# Fast-ramp and slow-ramp pull-in of a diaphragm during anodic bonding

## 1. Premises and conventions

A silicon diaphragm faces a glass wafer of thickness $L$ across a recess of depth $g$. The bonding voltage $V(t)\ge 0$ is applied between the silicon (anode) and a grounded electrode on the back of the glass (cathode). Units are SI. Fields and the displacement $w$ count as positive from the diaphragm towards the cathode.

- **P1, geometry.** The diaphragm is a flat equipotential that moves as a piston. The remaining gap is $g-w$, and contact is at $w=g$. Fields and currents are normal to the layers and laterally uniform.
- **P2, mechanics.** The restoring pressure is $kw$, with constant areal stiffness $k$ (pressure per displacement). There is no inertia, damping, gas pressure or surface adhesion force.
- **P3, gap.** The gap has permittivity $\varepsilon_0$ and carries no conduction current. Fields are electroquasistatic.
- **P4, glass.** The glass has uniform, constant relative permittivity $\varepsilon_r$ and an ohmic conductivity $\sigma$ due to ion drift. The cathode passes current without a voltage drop. Ions cannot cross the surface facing the gap, and the space charge formed there is treated as a sheet of areal density $S$.
- **P5, start.** At $t=0$, $V=0$, $w=0$ and the glass is uncharged.

The results hold under P1–P5.

*Pull-in* means that a stable equilibrium ceases to exist at some $w<g$, so that the diaphragm travels to contact with no further rise of $V$. *Continuous closure* means that the stable equilibrium itself reaches $w=g$.

## 2. Fields and charging of the glass

In the bulk of the glass, Gauss's law, Ohm's law and charge conservation give for the charge density $\rho$

$$\frac{\partial\rho}{\partial t}=-\frac{\rho}{\tau},\qquad \tau=\frac{\varepsilon_0\varepsilon_r}{\sigma}.$$

By P5, $\rho$ starts at zero and therefore stays zero. The field $E_G$ in the glass is then uniform. Let $E$ be the field in the gap. Gauss's law at the glass surface reads

$$\varepsilon_0\varepsilon_rE_G-\varepsilon_0E=S. \tag{1}$$

The gap voltage $U=E(g-w)$ and the glass voltage $V_G=E_GL$ add up to the applied voltage:

$$V=U+V_G=E(g-w)+E_GL. \tag{2}$$

Define the vacuum-equivalent thickness of the glass and its polarisation voltage:

$$d=\frac{L}{\varepsilon_r},\qquad V_p=-\frac{Sd}{\varepsilon_0}.$$

By (1), $E_GL=Ed-V_p$. Insert this in (2) and solve for $E$:

$$E=\frac{V+V_p}{g+d-w}. \tag{3}$$

The current density $\sigma E_G$ carries positive charge from the surface into the glass. None arrives through the gap (P3), so $\dot S=-\sigma E_G$, where a dot is a time derivative. Multiply by $-d/\varepsilon_0$ and use $E_G=V_G/L$:

$$\tau\dot V_p=V_G=V-U. \tag{4}$$

While $V_G>0$, the surface becomes more negative and $V_p$ grows. By (3), this strengthens the gap field at given $V$ and $w$.

## 3. Force balance and mechanical stability

The Maxwell stress pulls on a conductor with pressure $\varepsilon_0E^2/2$. With (3), the net pressure towards the glass is

$$F=\frac{\varepsilon_0(V+V_p)^2}{2(g+d-w)^2}-kw. \tag{5}$$

By P2, equilibrium means $F=0$, that is, $E=\sqrt{2kw/\varepsilon_0}$. Introduce

$$x=\sqrt{\frac wg},\qquad \delta=\frac dg,\qquad V_0=\sqrt{\frac{2kg^3}{\varepsilon_0}},$$

so that $0\le x\le1$ and the equilibrium field is $E=V_0x/g$. Substitution in $U=E(g-w)$ and in (3) gives

$$U(x)=V_0\,x(1-x^2), \tag{6}$$

$$V+V_p=W(x),\qquad W(x)\equiv V_0\,x(1+\delta-x^2). \tag{7}$$

Away from equilibrium, (5) shows that $F$ has the sign of $V+V_p-W(x)$.

**Stability.** By (4), $V_p$ changes at a finite rate, so it is constant during a sudden displacement. The stiffness against such a displacement is $K=-\partial F/\partial w$ at fixed $V+V_p$. Differentiate (5), then use $\varepsilon_0E^2=2kw$:

$$K=k-\frac{\varepsilon_0E^2}{g+d-w}=k\,\frac{g+d-3w}{g+d-w}=k\,\frac{1+\delta-3x^2}{1+\delta-x^2}. \tag{8}$$

The denominator is positive. Hence $K$ has the sign of $W'(x)=V_0(1+\delta-3x^2)$, where a prime is a derivative with respect to $x$.

The mechanically stable branch starts at $x=0$. It ends where $K$ vanishes or at contact, whichever comes first:

$$x_f=\min\left(1,\sqrt{\frac{1+\delta}{3}}\right),\qquad V_f\equiv W(x_f). \tag{9}$$

$V_f$ is the largest value of $W$ on $0\le x\le1$. If $V+V_p>V_f$, then $F>0$ at every open position and the gap closes.

**Motion along the branch.** Differentiate (7) with respect to time and eliminate $\dot V_p$ with (4):

$$\tau W'(x)\,\dot x=\tau\dot V+V-U(x). \tag{10}$$

## 4. Slow limit: fully polarised glass

In a stationary state $\dot V_p=0$. Then (4) gives $V_G=0$: the glass is free of field, and its surface is at cathode potential. The whole voltage lies across the gap,

$$V=U(x)=V_0\,x(1-x^2).$$

$U$ vanishes at $x=0$ and $x=1$. Its derivative $U'=V_0(1-3x^2)$ vanishes at $x^2=1/3$, where $U$ takes its maximum $2V_0/(3\sqrt3)$. Inserting $V_0$,

$$\boxed{V_s=\sqrt{\frac{8kg^3}{27\varepsilon_0}}\quad\text{at}\quad w=\frac g3.} \tag{11}$$

**Stability against charge flow.** Hold $V$ constant and displace a stationary state by a small amount $\xi$ in $x$. To first order, (10) gives $\tau W'\dot\xi=-U'\xi$. Thus $\xi\propto e^{-\lambda t}$, with

$$\lambda=\frac1\tau\,\frac{1-3x^2}{1+\delta-3x^2}. \tag{12}$$

- For $x^2<1/3$, $\lambda>0$ and the state is stable. The relaxation time $1/\lambda$ is $\tau(1+\delta)$ at $x=0$ and diverges as $x^2\to1/3$.
- For $1/3<x^2<x_f^2$, $\lambda<0$. The state is unstable through charge flow, although $K>0$.

For constant $V>V_s$ there is no stationary state with an open gap. The right side of (10) is then at least $V-V_s>0$, so $x$ increases to the end of the branch and the gap closes. Hence $V_s$ is the slow pull-in voltage. It contains none of $L$, $\varepsilon_r$ and $\sigma$.

## 5. Fast limit: no time for ion drift

If no charge has moved, $V_p=0$ and the glass acts as a plain dielectric. By (7), $V=W(x)$. The gap closes at $V=V_f$, in a manner decided by (9).

**Case $d<2g$.** Here $(1+\delta)/3<1$, so $K$ vanishes before contact, at $w=(g+d)/3$. At that point $1+\delta-x_f^2=2(1+\delta)/3$, and

$$V_f=2V_0\left(\frac{1+\delta}{3}\right)^{3/2}.$$

Inserting $V_0$ and $\delta$,

$$\boxed{V_f=\sqrt{\frac{8k\,(g+L/\varepsilon_r)^3}{27\varepsilon_0}}\quad\text{for}\quad\frac{L}{\varepsilon_r}<2g.} \tag{13}$$

This is pull-in. The formula is (11) with $g$ replaced by $g+L/\varepsilon_r$.

**Case $d\ge2g$.** Here $(g+d)/3\ge g$, so $K>0$ at every $w<g$. The displacement rises continuously with $V$ up to contact, which occurs at $W(1)=V_0\delta$:

$$\boxed{V_f=\frac{L}{\varepsilon_r}\sqrt{\frac{2kg}{\varepsilon_0}}\quad\text{for}\quad\frac{L}{\varepsilon_r}\ge2g.} \tag{14}$$

This is continuous closure. Fast-ramp pull-in therefore exists if and only if $L/\varepsilon_r<2g$, a condition independent of $k$.

**Comparison of the formulas.** The squares of (13) and (14), in units of $V_0^2$, differ by

$$\frac{4(1+\delta)^3}{27}-\delta^2=\frac{(\delta-2)^2(4\delta+1)}{27}.$$

They agree at $\delta=2$. For $\delta>2$, formula (13) would overstate the closing voltage, since it refers to a position beyond the glass surface.

Division by (11) gives

$$\frac{V_f}{V_s}=\begin{cases}(1+\delta)^{3/2},&\delta<2,\\[2pt] \dfrac{3\sqrt3}{2}\,\delta,&\delta\ge2.\end{cases} \tag{15}$$

Thus $V_f>V_s$ for every $\delta>0$, and the ratio does not depend on $k$.

## 6. Finite ramp rate: proof of the two limits

Take $V=rt$ with constant $r>0$, and define the voltage $B=r\tau$. Let $V_e$ be the applied voltage at which $x$ reaches $x_f$ and the gap closes. By (7) and (9),

$$V_e+V_p=V_f. \tag{16}$$

Integrate (4), using $V$ in place of $t$ as the variable. At closure,

$$V_p=\frac1B\int_0^{V_e}V_G\,\mathrm dV. \tag{17}$$

Bounds on $V_G$ therefore give bounds on $V_e$.

**Step 1: $V_G\ge0$.** From $V_G=V-U$ follows $\tau\dot V_G=B-\tau U'\dot x$. Equation (10) reads $\tau W'\dot x=B+V_G$. Eliminate $\dot x$:

$$\tau\dot V_G=\frac{B\delta-(1-3x^2)\,V_G}{1+\delta-3x^2}.$$

The denominator is positive on the stable branch. Wherever $V_G=0$, the right side is positive. So $V_G$, which starts at zero, cannot become negative.

It follows that $\dot x>0$ and $V_p\ge0$. Since $V+V_p\ge rt$, the value $V_f$ is reached in a finite time, and $V_e\le V_f$.

**Step 2: $V_e\ge V_s$.** By (9), $x_f^2>1/3$, so the diaphragm passes $x^2=1/3$ before closure. There $U=V_s$, and Step 1 gives $V\ge V_s$.

**Step 3: lower bound.** By (6), $U\ge0$, so $V_G\le V$. Then (17) gives $V_p\le V_e^2/(2B)$, and (16) becomes

$$V_e+\frac{V_e^2}{2B}\ge V_f. \tag{18}$$

**Step 4: upper bound.** Since $U\le V_s$, we have $V_G\ge V-V_s$. Use this in (17) for $V>V_s$, and use $V_G\ge0$ below $V_s$. The result is $V_p\ge(V_e-V_s)^2/(2B)$, and (16) becomes

$$(V_e-V_s)+\frac{(V_e-V_s)^2}{2B}\le V_f-V_s. \tag{19}$$

**Step 5: solution.** The function $z+z^2/(2B)$ increases for $z\ge0$. It equals a given $A>0$ at $z=\sqrt{B^2+2BA}-B$. Apply this to (18) and (19), and include Step 2:

$$V_-\le V_e\le V_+, \tag{20}$$

$$V_-=\max\left(V_s,\ \sqrt{B^2+2BV_f}-B\right),$$

$$V_+=V_s+\sqrt{B^2+2B(V_f-V_s)}-B.$$

As $B\to0$, both bounds tend to $V_s$. As $B\to\infty$, $\sqrt{B^2+2BA}-B\to A$, so both tend to $V_f$. Sections 4 and 5 are thus the two limits of one ramp problem.

**Sufficient ramp rates.** Fix a relative tolerance $\eta$.

- By (19), $V_e-V_s\le\sqrt{2B(V_f-V_s)}$. Hence $V_e\le(1+\eta)V_s$ if $r\le r_s$.
- By (18) and $V_e\le V_f$, $V_f-V_e\le V_f^2/(2B)$. Hence $V_e\ge(1-\eta)V_f$ if $r\ge r_f$.

The two rates are

$$r_s=\frac{\eta^2V_s^2}{2\tau(V_f-V_s)},\qquad r_f=\frac{V_f}{2\eta\tau}. \tag{21}$$

Both are proportional to $\sigma$. At fixed $\varepsilon_r$, the conductivity sets which ramps count as slow or fast and leaves the limiting voltages unchanged.

## 7. Fast ramp followed by a hold

Raise the voltage in the fast limit to $V_h$, with $V_s<V_h<V_f$, and keep it there. The diaphragm first stands at the point $x_h$ of the stable branch where $W(x_h)=V_h$. With $\dot V=0$, equation (10) separates, and the time to closure is

$$t_h=\tau\int_{x_h}^{x_f}\frac{W'(x)}{V_h-U(x)}\,\mathrm dx. \tag{22}$$

The denominator lies between $V_h-V_s$ and $V_h$. The numerator is non-negative and integrates to $V_f-V_h$. Therefore

$$\frac{V_f-V_h}{V_h}\le\frac{t_h}{\tau}\le\frac{V_f-V_h}{V_h-V_s}. \tag{23}$$

The time is positive and finite: for $V_s<V_h<V_f$ the gap is still open at the end of the fast ramp and closes during the hold. For $d\ge2g$ the whole travel has $K>0$, so it proceeds without a mechanical jump, at the pace of ion drift.

## 8. Areal stiffness of a clamped diaphragm

Take a circular (100) diaphragm of radius $a$ and thickness $h$, clamped at the rim and free of prestress. Assume linear Kirchhoff plate theory. As a further premise, identify the piston stiffness $k$ with the ratio of a uniform pressure $P$ to the centre deflection.

Let the in-plane coordinates $y_1,y_2$ lie along the cube axes, and let $e_{ij}$ be the strains. Zero normal stress gives $e_{33}=-(C_{12}/C_{11})(e_{11}+e_{22})$. Eliminating $e_{33}$ from Hooke's law leaves the shear constant $C_{44}$ unchanged and gives the reduced constants

$$Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}}.$$

The plate equation for the deflection $\zeta(y_1,y_2)$ is

$$\frac{h^3}{12}\left[Q_{11}\left(\partial_1^4+\partial_2^4\right)\zeta+2(Q_{12}+2C_{44})\,\partial_1^2\partial_2^2\zeta\right]=P.$$

Try $\zeta=\zeta_0\left[1-(y_1^2+y_2^2)/a^2\right]^2$, which has zero value and zero slope at the rim. Its fourth derivatives are constants:

$$\partial_1^4\zeta=\partial_2^4\zeta=\frac{24\zeta_0}{a^4},\qquad\partial_1^2\partial_2^2\zeta=\frac{8\zeta_0}{a^4}.$$

The trial function thus solves the equation, with

$$k=\frac{P}{\zeta_0}=\frac{4h^3}{3a^4}\left(3Q_{11}+Q_{12}+2C_{44}\right). \tag{24}$$

## 9. Numerical illustration

**Given.** A silicon diaphragm of thickness $h$ = 20 µm lies over a gap $g$ = 5 µm and faces borosilicate glass of thickness $L$ = 500 µm.

**Compiled values.** For silicon, $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018; temperature not stated).

**Assumed parameters.** The diaphragm is that of Section 8, with an assumed radius $a$ = 2 mm. The glass is a model glass with assumed $\varepsilon_r$ = 5 and assumed $\sigma$ = 10⁻⁹ S/m. The results below belong to this model.

**Scales.** Equation (24) gives $k$ = 414 Pa/µm, so $V_0$ = 108 V. The glass has $d$ = 100 µm, $\delta$ = 20 and $\tau$ = 44.3 ms.

**Slow limit.** By (11), pull-in occurs at $V_s$ = 41.6 V, at a displacement of 1.67 µm.

**Fast limit.** Here $d$ exceeds $2g$ = 10 µm, so there is no fast-ramp pull-in. It would require glass thinner than $2\varepsilon_rg$ = 50 µm. By (14), the gap closes continuously at $V_f$ = 2163 V, which is 52.0 times $V_s$. Formula (13), used outside its range, would give the larger value 4005 V.

**Finite ramps.** The bounds (20) on the closing voltage are:

| $r$ (V/s) | $V_-$ (V) | $V_+$ (V) |
|---|---|---|
| 0.01 | 41.6 | 43.0 |
| 1 | 41.6 | 55.3 |
| 100 | 134.0 | 174.3 |
| 10⁴ | 1010.2 | 1039.0 |
| 10⁶ | 2112.2 | 2114.1 |

For a tolerance $\eta$ of 5 %, (21) places the closing voltage within tolerance of $V_s$ for rates up to 0.0231 V/s. It is within tolerance of $V_f$ for rates from 4.88 × 10⁵ V/s upwards.

The bounds (20) are plotted against the ramp rate $r$ for the same diaphragm and glass, with $\delta$ = 20 and $\tau$ = 44.3 ms. The closing voltage $V_e$ lies between the two curves, which merge at $V_s$ = 41.6 V for slow ramps and at $V_f$ = 2163 V for fast ones. The kink in $V_-$ marks the rate above which (18) is a stronger bound than $V_e\ge V_s$.

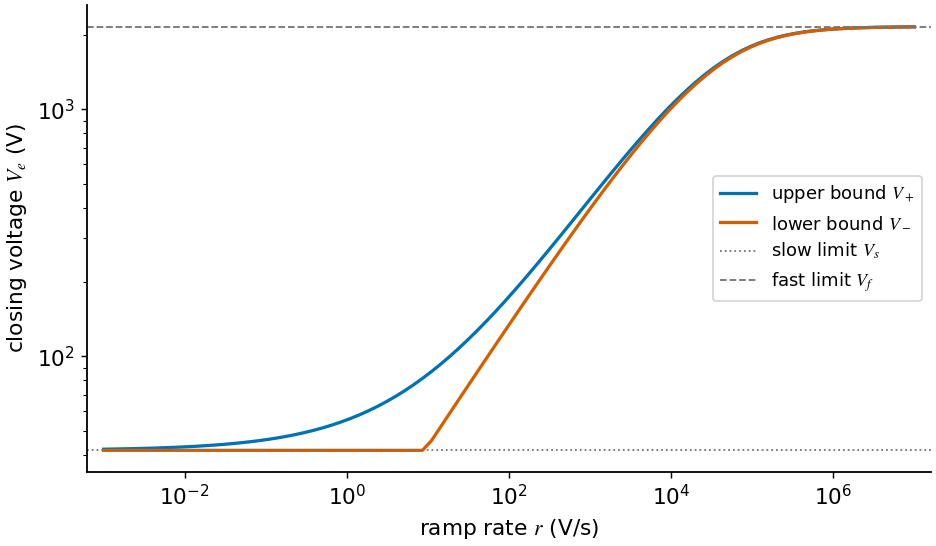

**Hold.** A fast ramp to $V_h$ = 500 V, between $V_s$ and $V_f$, first displaces the diaphragm by 0.244 µm. By (23), ion drift then closes the gap after a time between 147 ms and 161 ms. The integral (22) gives $t_h$ = 157 ms.